\section*{Two error strata of a batch and single-wafer split-plot: comments in the margin}

\noindent In a balanced two-level split-plot with $B$ batches and $N$ wafers in all, the estimated effects have the variances
\begin{equation}
\mathrm{Var}(\mbox{batch-factor effect})=4\left(\frac{\sigma_B^2}{B}+\frac{\sigma_W^2}{N}\right),
\label{eq:batch}
\end{equation}
\begin{equation}
\mathrm{Var}(\mbox{wafer-factor effect})=\mathrm{Var}(\mbox{batch-by-wafer interaction})=\frac{4\sigma_W^2}{N}.
\label{eq:wafer}
\end{equation}
The comments below supply the premises and the steps. The running case is Al$_2$O$_3$ deposited by batch ALD and then annealed wafer by wafer in a rapid thermal tool. The response $y$ is the film thickness after the anneal.

\paragraph{1. ``$B$ batches and $N$ wafers in all''.}
$N$ counts the wafers of the whole experiment. Each batch holds $n$ wafers, so $N=nB$. A batch factor, such as deposition temperature, is set once per ALD run. A wafer factor, such as anneal temperature, is set anew for each wafer, and each wafer has its own anneal run.

\paragraph{2. ``Balanced''.}
Code the two levels of each factor as $+1$ and $-1$. Let $x_b$ be the level of a batch factor in batch $b$, and $z_{bw}$ the level of a wafer factor on wafer $w$ of that batch. Balance means
\begin{equation}
\sum_{b=1}^{B}x_b=0,\qquad \sum_{w=1}^{n}z_{bw}=0\quad\mbox{for every } b .
\label{eq:balance}
\end{equation}
The second condition holds batch by batch. Comment 7 shows what is lost if it holds for the total alone.

\paragraph{3. ``$\sigma_B^2$ and $\sigma_W^2$''.}
These are the variance components of the model
\begin{equation}
y_{bw}=m_{bw}+\beta_b+\varepsilon_{bw},
\label{eq:model}
\end{equation}
where $m_{bw}$ is the fixed mean set by the recipe. The batch deviation $\beta_b$ is shared by all wafers of one ALD run. The wafer deviation $\varepsilon_{bw}$ collects what differs from wafer to wafer in deposition, anneal and measurement. All $\beta_b$ and $\varepsilon_{bw}$ have mean zero and are mutually uncorrelated, with $\mathrm{Var}\,\beta_b=\sigma_B^2$ and $\mathrm{Var}\,\varepsilon_{bw}=\sigma_W^2$. The derivation uses no normal distribution.

\paragraph{4. ``Effect''.}
Every effect belongs to a column $c_{bw}=\pm1$. The column is $x_b$ for a batch factor, $z_{bw}$ for a wafer factor and $x_bz_{bw}$ for their interaction. By convention, the effect is the mean response at $c=+1$ minus the mean response at $c=-1$. Equation (\ref{eq:balance}) makes each of these columns sum to zero; for the interaction, $\sum_w x_bz_{bw}=x_b\sum_w z_{bw}=0$. Hence $N/2$ wafers stand at each sign, and the estimated effect is
\begin{equation}
D_c=\frac{2}{N}\sum_{b,w}c_{bw}\,y_{bw}.
\label{eq:estimator}
\end{equation}
Let the columns $c^{(j)}$ of the design be mutually orthogonal, and write the mean as $m_{bw}=\mu+\frac12\sum_j\theta_jc^{(j)}_{bw}$. Since $\sum_{b,w}c^{(j)}_{bw}c^{(k)}_{bw}$ equals $N$ for $j=k$ and $0$ otherwise, the expectation of $D_{c^{(k)}}$ is $\frac{2}{N}\cdot\frac{1}{2}\theta_kN=\theta_k$. The estimator is unbiased.

\paragraph{5. The step from model to variance.}
Insert (\ref{eq:model}) into (\ref{eq:estimator}) and subtract the expectation. Since $\beta_b$ does not depend on $w$, it is multiplied by the batch sum $S_b=\sum_w c_{bw}$:
\begin{equation}
D_c-\mathrm{E}D_c=\frac{2}{N}\left(\sum_b S_b\beta_b+\sum_{b,w}c_{bw}\varepsilon_{bw}\right).
\end{equation}
The terms are uncorrelated, so their variances add. With $c_{bw}^2=1$, the second sum has variance $N\sigma_W^2$, and
\begin{equation}
\mathrm{Var}\,D_c=\frac{4}{N^2}\left(\sigma_B^2\sum_b S_b^2+N\sigma_W^2\right).
\label{eq:general}
\end{equation}
The strata differ through the batch sums $S_b$.

\emph{Batch factor.} Here $S_b=nx_b$, so $\sum_bS_b^2=Bn^2=N^2/B$. Equation (\ref{eq:general}) becomes (\ref{eq:batch}). The product of two batch columns is again constant within each batch, so an interaction of batch factors has the same variance when its column is balanced.

\emph{Wafer factor.} Here $S_b=0$ by (\ref{eq:balance}), and (\ref{eq:general}) becomes (\ref{eq:wafer}).

\emph{Batch-by-wafer interaction.} Here $S_b=x_b\sum_wz_{bw}=0$, which gives (\ref{eq:wafer}) again.

\paragraph{6. Why a batch-by-wafer interaction escapes the batch error.}
Let $d_b$ be the mean of the wafers at $z=+1$ in batch $b$ minus the mean of those at $z=-1$. The shared $\beta_b$ cancels in this difference. Each mean covers $n/2$ wafers, so $\mathrm{Var}\,d_b=2\sigma_W^2/(n/2)=4\sigma_W^2/n$. Because $\sum_wz_{bw}y_{bw}=(n/2)d_b$, the two estimates are
\begin{equation}
D_z=\frac1B\sum_b d_b,\qquad D_{xz}=\frac1B\sum_b x_b\,d_b .
\end{equation}
Both are sums of $B$ uncorrelated terms with weights $\pm1/B$, so both have variance $4\sigma_W^2/(nB)=4\sigma_W^2/N$.

The second formula also fixes a factor of two. $D_{xz}$ is \emph{half} the difference between the mean $d_b$ at $x=+1$ and the mean $d_b$ at $x=-1$. If the interaction is defined as the full difference, its variance is four times as large, $16\sigma_W^2/N$.

\paragraph{7. Balance in total is not enough.}
Define $q=\sum_bS_b^2/(nN)$. Since $|S_b|\le n$, $q$ lies between 0 and 1, and (\ref{eq:general}) reads
\begin{equation}
\mathrm{Var}\,D_c=\frac4N\left(\sigma_W^2+q\,n\sigma_B^2\right).
\label{eq:q}
\end{equation}
A batch column has $q=1$, and a column balanced within every batch has $q=0$. Now take $n=4$ and let an anneal factor stand at $+1$ on three wafers in half of the batches and on one wafer in the other half. The column sums to zero in total, but $S_b=\pm2$ and $q=1/4$. Its effect then carries a quarter of the batch contribution.

The same test settles interactions between two wafer factors. If every batch contains all combinations of their levels equally often, the product column sums to zero in each batch and (\ref{eq:wafer}) applies. If instead $n=2$ and the two factors are set equal in half of the batches and opposite in the rest, each factor is balanced within every batch, yet their product is constant there. That interaction has $q=1$ and the variance (\ref{eq:batch}).

\paragraph{8. ``Strata''.}
Let $V$ be the covariance matrix of the $N$ responses. For any vector $u$,
\begin{equation}
(Vu)_{bw}=\sigma_W^2u_{bw}+\sigma_B^2\sum_{w'}u_{bw'} .
\end{equation}
If $u$ is constant within each batch, the sum is $nu_{bw}$, and $u$ is an eigenvector with eigenvalue $\sigma_W^2+n\sigma_B^2$. Such vectors span $B$ dimensions. If $u$ sums to zero within each batch, the eigenvalue is $\sigma_W^2$, and such vectors span the remaining $N-B$ dimensions. These two eigenspaces are the strata. An effect whose column lies in the stratum with eigenvalue $\lambda$ has variance $4\lambda/N$.

Two effects with orthogonal columns $c$ and $c'$, each lying in one stratum, are uncorrelated. Their covariance is $(4/N^2)\,c^{T}Vc'=(4\lambda'/N^2)\,c^{T}c'=0$, where $\lambda'$ is the eigenvalue of $c'$.

\paragraph{9. Where the two error estimates come from.}
Let $G$ batch recipes be run in $r\ge2$ batches each, so that $B=Gr$, and let each of $n$ anneal recipes be given to one wafer of every batch. Write $y_{gkt}=m_{gt}+\beta_{gk}+\varepsilon_{gkt}$ for batch recipe $g$, replicate $k$ and anneal recipe $t$. A dot with a bar denotes the mean over that index.

The batch means $\bar y_{gk\cdot}$ of one recipe are uncorrelated, share one expectation and have variance $v=\sigma_B^2+\sigma_W^2/n$. The expected sum of squares of $r$ such values about their own mean is $rv-r(v/r)=(r-1)v$. Summing over recipes gives $G(r-1)=B-G$ degrees of freedom, and
\begin{equation}
M_B=\frac{n}{B-G}\sum_{g,k}\left(\bar y_{gk\cdot}-\bar y_{g\cdot\cdot}\right)^2,\qquad \mathrm{E}M_B=\sigma_W^2+n\sigma_B^2 .
\label{eq:MB}
\end{equation}

For the wafer stratum take the residual $e_{gkt}=y_{gkt}-\bar y_{gk\cdot}-\bar y_{g\cdot t}+\bar y_{g\cdot\cdot}$. The means $m_{gt}$ and the deviations $\beta_{gk}$ both cancel. The coefficient of $\varepsilon_{gk't'}$ is $(\delta_{kk'}-1/r)(\delta_{tt'}-1/n)$, and the squares of these coefficients sum to $(1-1/r)(1-1/n)$. Summed over all $Grn$ wafers, the expected squares are $G(r-1)(n-1)\sigma_W^2$. Therefore
\begin{equation}
M_W=\frac{1}{(B-G)(n-1)}\sum_{g,k,t}e_{gkt}^2,\qquad \mathrm{E}M_W=\sigma_W^2 .
\label{eq:MW}
\end{equation}
By comment 8, $4M_B/N$ estimates (\ref{eq:batch}) without bias, and $4M_W/N$ does the same for (\ref{eq:wafer}). Using $M_W$ for a batch factor replaces the eigenvalue $\sigma_W^2+n\sigma_B^2$ by $\sigma_W^2$. The true standard error exceeds the one computed from $\sigma_W^2$ by the factor
\begin{equation}
\rho=\sqrt{1+\frac{n\sigma_B^2}{\sigma_W^2}} .
\label{eq:rho}
\end{equation}

\paragraph{10. Numbers for the ALD and anneal experiment.}
Two batch factors, deposition temperature and precursor pulse time, form $G=4$ batch recipes. Each recipe is run twice, so $B=8$. Two wafer factors, anneal temperature and anneal time, form $n=4$ anneal recipes, one wafer each per batch, so $N=32$. The model takes an assumed batch standard deviation $\sigma_B$ of 0.15 nm and an assumed wafer standard deviation $\sigma_W$ of 0.10 nm.

From (\ref{eq:batch}), the standard error of a batch-factor effect is
\begin{equation}
2\sqrt{\frac{\sigma_B^2}{B}+\frac{\sigma_W^2}{N}}=0.112\ \mathrm{nm}.
\end{equation}
From (\ref{eq:wafer}), the standard error of a wafer-factor effect or of a batch-by-wafer interaction is
\begin{equation}
\frac{2\sigma_W}{\sqrt N}=0.0354\ \mathrm{nm}.
\end{equation}
Their ratio is $\rho=3.16$, in agreement with (\ref{eq:rho}). The error estimates $M_B$ and $M_W$ have 4 and 12 degrees of freedom.

Now double the experiment to 64 wafers. With twice the wafers in each of the same 8 batches, the standard error of a batch-factor effect is 0.109 nm. With twice the batches at the same load, it is 0.0791 nm. The wafer-factor standard error is 0.0250 nm in both cases, because (\ref{eq:wafer}) depends on the design through $N$ alone. For these assumed components, the added wafers serve the deposition factors better when they come in new batches.

The plot below shows the standard errors against $N$ for the same $\sigma_B$ and $\sigma_W$, as the experiment grows either by larger loads in 8 batches or by more batches of 4 wafers. With the number of batches fixed, the standard error of a batch-factor effect levels off towards $2\sigma_B/\sqrt B=0.106$ nm. With new batches it falls as $1/\sqrt N$, parallel to that of a wafer-factor effect and larger by the constant factor $\rho$.

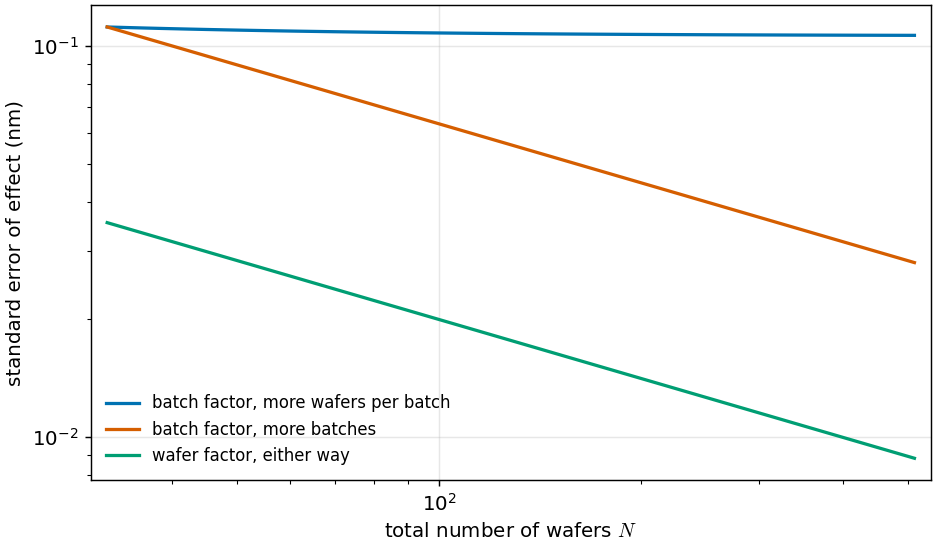

